Dear colleague,

Two L-sections, meeting at 10~$\Omega$, give the least first-order loss for your CMOS output match, which presents 2~$\Omega$ to the transistor when the load is 50~$\Omega$ at 2.4~GHz. The model behind this has lossless capacitors and inductors of one common quality factor $Q$, and every section, going from load to transistor, steps a pure resistance down to a lower pure resistance. Loss means the fraction of the power entering the network that does not reach the load.

\textbf{One lossy section.} Place a capacitor $C$ across a resistance $R_h$, and an inductor $L$ with series resistance $\omega L/Q$ between this pair and the transistor side. With $q=\omega C R_h$ and time dependence $e^{j\omega t}$, the pair has impedance $R_h(1-jq)/(1+q^2)$. Choosing $\omega L=qR_h/(1+q^2)$ cancels the reactance and leaves an input resistance $R_l$. The inductor's resistance carries the same current as the series resistance $R_h/(1+q^2)$, so the step ratio $x$ and the efficiency $\eta$ are
\begin{equation}
x=\frac{R_h}{R_l}=\frac{1+q^2}{1+q/Q},\qquad \eta=\frac{1}{1+q/Q}.
\end{equation}
Solving for the positive root gives
\begin{equation}
q=\frac{x}{2Q}+\sqrt{\frac{x^2}{4Q^2}+x-1}.
\label{eq:q}
\end{equation}
Each input is a pure resistance, so sections can be chained and their efficiencies multiply. To first order in $1/Q$ at fixed ratios, the total loss is
\begin{equation}
\Lambda\simeq\frac{S}{Q},\qquad S=\sum_{i=1}^{n}\sqrt{x_i-1},\qquad \prod_{i=1}^{n}x_i=r .
\label{eq:S}
\end{equation}
Here $r=25$ is the total resistance ratio.

\textbf{The smallest model: two sections.} Varying $\ln x_1$ at fixed $x_1x_2=r$ makes $S$ stationary when
\begin{equation}
\frac{x_1-1}{x_1^2}=\frac{x_2-1}{x_2^2}.
\end{equation}
In terms of $y_i=1/x_i$ this reads $y_1(1-y_1)=y_2(1-y_2)$, so either $y_1=y_2$ or $y_1+y_2=1$. The first case is the equal split, with $S=2\sqrt{\sqrt r-1}=4$. The second implies $x_1+x_2=x_1x_2=r$, hence $(x_1-1)(x_2-1)=1$ and $S^2=r$, so $S=5$. At the ends of the range one section does all the work and $S=\sqrt{r-1}=4.90$. The equal split, with $x_1=x_2=5$, is therefore the minimum over all two-section splits.

\textbf{The general statement.} For any $n$, compare each term of $S$ with its share of $\ln r$ by means of
\begin{equation}
g(x)=\frac{\sqrt{x-1}}{\ln x},\qquad
g'(x)=\frac{x\ln x-2(x-1)}{2x\sqrt{x-1}\,\ln^2x}.
\end{equation}
The numerator of $g'$ vanishes at $x=1$, falls until $x=e$ and then rises without bound. It thus has one zero $x_*$ above 1, where $g$ has its minimum $\kappa$:
\begin{equation}
x_*\ln x_*=2(x_*-1),\qquad x_*=-\frac{2}{W_0(-2e^{-2})}=4.92,
\end{equation}
\begin{equation}
\kappa=g(x_*)=\frac{x_*}{2\sqrt{x_*-1}}=1.24.
\end{equation}
$W_0$ is the principal Lambert function. Since $\sqrt{x_i-1}\ge\kappa\ln x_i$ for every section,
\begin{equation}
S\ge\kappa\ln r,
\label{eq:bound}
\end{equation}
with equality if and only if every $x_i=x_*$. For equal sections and continuous $n=\ln r/\ln x$, the minimum first-order loss is therefore $\kappa\ln r/Q$.

\textbf{Comparison.} Two sections meet the bound (\ref{eq:bound}) exactly at $r=x_*^2=24.2$. For your ratio the continuous optimum is $n_*=\ln r/\ln x_*=2.02$, and the two-section $S$ lies 29 parts per million above the bound.

Equal sections have $S_n=n\sqrt{r^{1/n}-1}=g(r^{1/n})\ln r$. As a function of continuous $n$ this falls while $r^{1/n}>x_*$ and rises once $r^{1/n}<x_*$, so for integer $n$ it is enough to compare neighbours. $S_1=S_2$ gives $\sqrt r=3$, or $r=9$. With $t=r^{1/6}$, $S_2=S_3$ gives $4(t^3-1)=9(t^2-1)$, and dividing by $t-1$ leaves $4t^2-5t-5=0$, so $r=t^6=47.9$. Two equal sections are best between these two ratios.

The plot below shows $S_n/\ln r$ for one, two and three equal sections against the total ratio $r$, together with the bound $\kappa$. The lowest curve passes from one section to two at $r=9$ and from two to three at $r=47.9$. At your ratio, $r=25$, the two-section curve is almost indistinguishable from the bound.

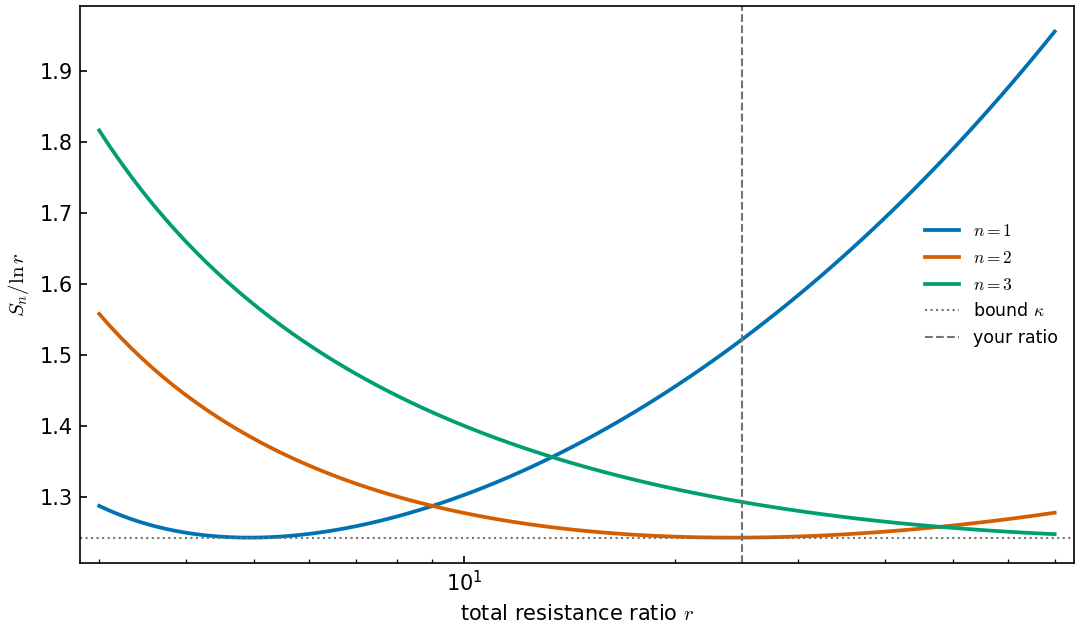

\textbf{Numbers at finite $Q$.} With an assumed $Q=20$, Eq.~(\ref{eq:q}) and $\Lambda=1-(1+q/Q)^{-n}$ give the full loss of the model:

\begin{center}
\begin{tabular}{ccccc}
$n$ & $x$ & $S_n$ & $S_n/Q$ (\%) & full $\Lambda$ (\%)\\ \hline
1 & 25 & 4.90 & 24.5 & 21.8\\
2 & 5 & 4 & 20 & 18.3\\
3 & 2.92 & 4.16 & 20.8 & 19.1
\end{tabular}
\end{center}

Both loss columns have their smallest entry at $n=2$. Starting from the load, the first section of that network has a shunt capacitor of 2.82~pF and a series inductor of 1.28~nH; the second has 14.1~pF and 0.255~nH. These values include the inductor resistance, so the model network presents 2~$\Omega$ at 2.4~GHz.